Appendix: Limits and scaling of the flash fraction

1. Premises and balance

A cylinder holds a pure liquefied gas at temperature T₀, in equilibrium with its vapour. When the vapour space is opened to a lower pressure P, the liquid boils and cools until it reaches Tb, the boiling point at P. The flash fraction f is the mass evaporated during this cooling divided by the initial liquid mass m₀. Vapour present in the headspace before the opening is not counted.

The premises are these. The liquid has a uniform temperature and receives no heat. Only vapour leaves, at the current liquid temperature, and none of it condenses back. Terms containing the specific volume of the liquid are dropped, so its specific enthalpy h_L and internal energy coincide and dh_L = c dT, with c the specific heat capacity of the liquid. The latent heat per unit mass is h. Both c and h are constant unless a section states otherwise.

Let m be the liquid mass, so that dm < 0 during boiling. The vapour takes away the specific enthalpy h_L + h, and the energy balance is

d(m h_L) = (h_L + h) dm.

The terms h_L dm cancel, which leaves

m c dT = h dm.

Integration from T₀ to Tb gives ln(m/m₀) = −c(T₀ − Tb)/h, and therefore

f = 1 − e^(−S), S = cΔT/h, ΔT = T₀ − Tb.

The total energy confirms this. Measure temperature by θ = T − Tb and enthalpy from the liquid at Tb. The initial liquid then holds cΔT per unit mass and the final liquid holds nothing. The vapour must have carried away all of cΔT:

∫₀^ΔT (cθ + h) (c/h) e^(−c(ΔT − θ)/h) dθ = cΔT.

Integration by parts verifies the equality.

2. The model for the setting

The setting is a cylinder of boron trichloride warmed to 313 K and vented to 100 kPa. It is represented by a model liquid with the molecular mass of boron trichloride, 117.16 amu. Its other properties are assumed: a boiling point of 285 K at the vent pressure, c = 0.9 kJ/(kg K) and h = 200 kJ/kg. The numbers below belong to this model.

The superheat is ΔT = 28 K, which gives S = 0.126 and f = 0.118. From a charge of 20 kg, 2.37 kg leaves as vapour during the cooling and 17.6 kg remains as liquid at Tb.

At fixed pressure the remaining liquid stays at Tb, so further evaporation requires heat from outside, in the amount h per unit mass. To evaporate the whole remainder takes m₀h e^(−S) = 3.53 MJ. The sensible heat released by the initial charge, had all of it cooled as liquid, would be m₀cΔT = 0.504 MJ.

3. Dimensional analysis

The balance contains temperature through dT alone, so T₀ and Tb enter through their difference. The quantities that can determine f are m₀, c, h and ΔT. Of these, m₀ alone contains mass when c and h are expressed in energy per mass as one unit, so it cannot enter a dimensionless result. The remaining three quantities contain two independent units, energy per mass and temperature. They form one independent group, S = cΔT/h, and f = F(S).

The form of F follows from splitting the cooling into two successive parts, S₁ and S₂. The second part acts on the liquid left by the first, so the remaining fractions multiply:

1 − F(S₁ + S₂) = [1 − F(S₁)] [1 − F(S₂)].

For an infinitesimal part the balance gives F(dS) = dS. With G = 1 − F this means G(S + dS) = G(S)(1 − dS), or G′ = −G. Since G(0) = 1, G = e^(−S).

The group defines a temperature scale T* = h/c, for which S = ΔT/T*. In the model T* = 222 K. Doubling c, doubling ΔT and halving h have the same effect on f.

4. Small and large superheat number

Small S. Expansion of the exponential gives

f = S − S²/2 + S³/6 − …

The leading law is f ≈ cΔT/h, and its leading correction is −(cΔT/h)²/2. Bounds follow from f = ∫₀^S e^(−x) dx. For x ≥ 0 the integrand lies between 1 − x and 1, hence

S − S²/2 ≤ f ≤ S.

For the model the bounds are 0.1181 and 0.1260, and f is 0.1184.

Large S. Here f tends to 1, and the correction is the liquid residue e^(−S). To reduce the residue to a fraction ε requires S = ln(1/ε), or ΔT = T* ln(1/ε). At constant c and h, no finite superheat evaporates the whole charge.

In terms of the separate parameters, the regimes are:

• ΔT ≪ h/c: f ≈ cΔT/h, with correction −(cΔT/h)²/2.
• ΔT ≫ h/c: f ≈ 1, with correction −e^(−cΔT/h).
• c ≪ h/ΔT: f is proportional to c, with the same quadratic correction.
• c ≫ h/ΔT: f approaches 1, with a correction exponential in c.
• h ≫ cΔT: f is proportional to 1/h, with a correction of order 1/h².
• h ≪ cΔT: f approaches 1, and the correction −e^(−cΔT/h) vanishes faster than any power of h.

Crossover. The asymptotes f = S and f = 1 meet at S = 1, where ΔT = T* and f = 1 − 1/e = 0.632. The superheat of the model is 0.126 of this crossover value, which places it on the small-S side.

The flash fraction starts along the line f = S, falls furthest below the asymptotes where they meet at S = 1, and then approaches 1. The plot shows f = 1 − e^(−S) for constant c and h, together with the two asymptotes, each drawn on its own side of the crossover. The vertical line marks the model at S = 0.126, where f is still close to the linear law.

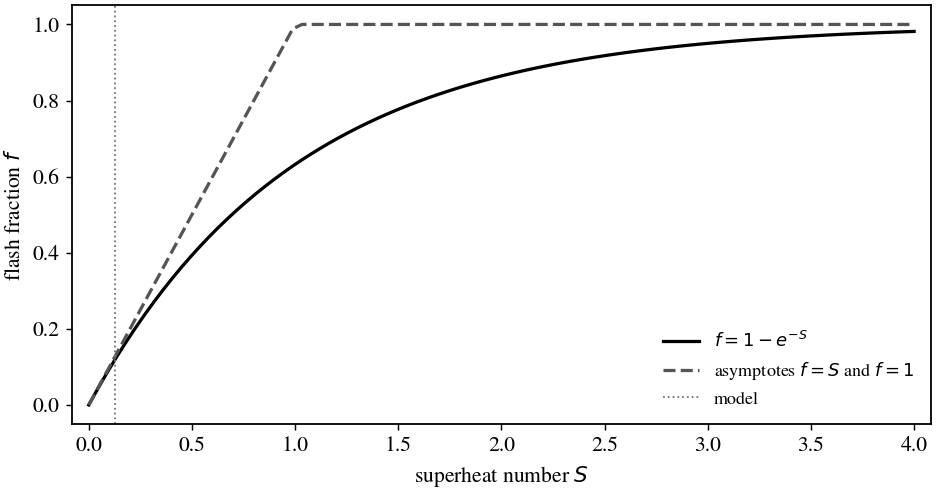

A second crossover marks where the linear law exceeds f by a chosen relative amount δ. The condition is

S/(1 − e^(−S)) = 1 + δ.

The left side expands as 1 + S/2 + S²/12 + …, and inversion gives S = 2δ − 2δ²/3 + … For δ = 0.05 the full condition gives S = 0.0984, or ΔT = 21.9 K in the model. The superheat of the setting is larger than this, and the linear law exceeds f there by a relative amount of 0.0643.

Sensitivity. A small relative change in c, ΔT or 1/h changes f by the same relative amount times

d ln f/d ln S = S/(e^S − 1).

This factor tends to 1 − S/2 for small S and to S e^(−S) for large S. In the model it is 0.938. The change of f with storage temperature at fixed Tb is ∂f/∂T₀ = (c/h) e^(−S), which is 0.00397 per kelvin.

5. Vapour that stays with the liquid

Let the opening lie below the liquid level instead, and let liquid enter it at T₀. Vapour and liquid then travel together and reach Tb together at pressure P. For steady adiabatic flow with kinetic energy neglected, the enthalpy per unit mass is the same before and after. If x is the vapour fraction of the stream, then

cΔT = xh, so x = S for S ≤ 1.

The linear law is thus the full result for this path, up to S = 1. The two paths differ by

x − f = S − 1 + e^(−S) = S²/2 − S³/6 + …

The difference arises because vapour removed early leaves warm, while vapour that stays with the liquid cools to Tb and gives up its sensible heat to further evaporation. For the model x = 0.126 and f = 0.118. When S > 1, the stream evaporates completely. For an ideal vapour at constant h, the vapour has the same heat capacity as the liquid, and the final temperature is T₀ − h/c, which lies above Tb.

Removal in stages connects the two paths. Divide ΔT into n equal steps. In each step vapour and liquid cool together, and the vapour is then removed. Each step leaves the fraction 1 − S/n, so for S ≤ n

fₙ = 1 − (1 − S/n)ⁿ.

One stage gives fₙ = S. For many stages n ln(1 − S/n) = −S − S²/(2n) − …, and hence

fₙ = 1 − e^(−S) + e^(−S) S²/(2n) + …

The correction to the residue is small in relative terms when n ≫ S²/2. At fixed S and n → ∞ the result for continuous removal is recovered.

6. Latent heat that varies with temperature

For an ideal vapour with constant specific heat capacity c_v at constant pressure, the difference between the vapour and liquid enthalpies gives dh/dT = c_v − c. With h_b the latent heat at Tb,

h(T) = h_b − (c − c_v)(T − Tb).

Define S = cΔT/h_b and r = 1 − c_v/c. In the variable y = c(T − Tb)/h_b the balance becomes dm/m = dy/(1 − ry). For r > 0 and rS < 1 it integrates to

f = 1 − (1 − rS)^(1/r).

The limits of r have a direct meaning. As r → 0 the heat capacities become equal, h is constant and f returns to 1 − e^(−S). At r = 1 the vapour has no heat capacity, so the temperature at which it leaves does not matter, and f = S, as for vapour that stays with the liquid. The integrand 1/(1 − ry) grows with r, so f grows with r. For 0 < r < 1 and 0 < S < 1 this gives

1 − e^(−S) < f < S.

For small S,

f = S − (1 − r)S²/2 + (1 − r)(1 − 2r)S³/6 + …

The leading term does not depend on c_v. The quadratic correction is −(c_v/c)S²/2. For small r at fixed S, the expansion ln(1 − f) = −S − rS²/2 − … gives

f = 1 − e^(−S) + e^(−S) rS²/2 + …

The large regime also changes. At rS = 1 the linear law for h reaches zero at T₀, and f reaches 1 at a finite superheat. The residue near this point is a power, (1 − rS)^(1/r), in place of an exponential. The corresponding scale is ΔT = h_b/(c − c_v).

With an assumed c_v = 0.5 kJ/(kg K) and the value of h in section 2 taken as h_b, the model has r = 0.444 and f = 0.122. This lies between the constant-h value 0.118 and the value 0.126 for vapour that stays with the liquid.

7. Back pressure

The boiling point depends on the pressure P into which the cylinder vents. For constant h, an ideal vapour and negligible liquid volume, the Clausius–Clapeyron equation is d ln P/dT = h/(R_sT²), where R_s is the Boltzmann constant divided by the molecular mass. Let P₀ be the saturation pressure at T₀. Integration gives

Tb = T₀/(1 + u), u = λ ln(P₀/P), λ = R_sT₀/h.

With σ = cT₀/h the superheat number becomes

S = σu/(1 + u).

The model has λ = 0.111, σ = 1.41 and P₀ = 242 kPa.

Back pressure close to P₀. Here u is small, and

f = σu − σ(1 + σ/2)u² + …

The flash fraction vanishes in proportion to ln(P₀/P). At P = P₀ the liquid has no superheat and f = 0.

Low back pressure. For u ≫ 1, S = σ(1 − 1/u + …), and

f = 1 − e^(−σ) − σe^(−σ)/u + …

This limit assumes that the substance stays liquid and that c and h stay constant down to Tb. Under these premises f remains below 1 − e^(−σ), which is 0.755 for the model, however low the pressure.

Crossover. The asymptotes S = σu and S = σ meet at u = 1. There Tb = T₀/2 and P = P₀e^(−1/λ). At the vent pressure of the setting u = 0.0982, on the side of small u.

If the back pressure is raised from 100 kPa to 150 kPa, the boiling point of the model liquid rises to 297 K and f falls from 0.118 to 0.0687.

8. Heat stored in the cylinder wall

Let the wall have the constant heat capacity C and follow the liquid temperature, with no heat arriving from outside. The constant-h balance becomes

(mc + C) dT = h dm.

Define κ = C/(m₀c), a second dimensionless group. Integration gives m/m₀ = (1 + κ)e^(−S) − κ at Tb, and

f_w = (1 + κ)(1 − e^(−S)),

provided that the right side does not exceed 1. The initial mass no longer drops out, because it enters κ.

For κ ≪ 1 the adiabatic result is recovered, with the relative correction κ. For any κ > 0 the heat from wall and liquid together can evaporate the entire charge at a finite superheat. The liquid is exhausted when S reaches

S_d = ln(1 + 1/κ).

For small κ, S_d = ln(1/κ) + κ − …, so complete evaporation requires a superheat that grows logarithmically. For large κ, S_d = 1/κ − 1/(2κ²) + … The leading term corresponds to a temperature drop m₀h/C, at which the heat from the wall alone equals the latent heat of the charge. The crossover κ = 1 is the point where the wall and the initial liquid have equal heat capacities, and there S_d = ln 2.

At fixed S, complete evaporation occurs for initial charges up to

m_d = (C/c)(e^S − 1).

For small S this reduces to m_d ≈ CΔT/h, with the relative correction S/2.

With an assumed wall heat capacity of 10 kJ/K, the 20 kg charge has κ = 0.556. The evaporated fraction rises from 0.118 to 0.184, and the vapour released from 2.37 kg to 3.68 kg. A charge of up to 1.49 kg at the same T₀ would evaporate completely by the time the wall has cooled to Tb.

9. Summary of the model values

• Vapour removed continuously, constant h: f = 0.118.
• Vapour removed continuously, h varying linearly: f = 0.122.
• Vapour kept with the liquid down to Tb: x = 0.126.
• Vapour removed continuously, wall heat included, constant h: f_w = 0.184.
• Vapour removed continuously into 150 kPa, constant h: f = 0.0687.

The first three values share the leading term S and differ from second order in S onward. The wall changes the leading term by the factor 1 + κ, and the back pressure changes S itself.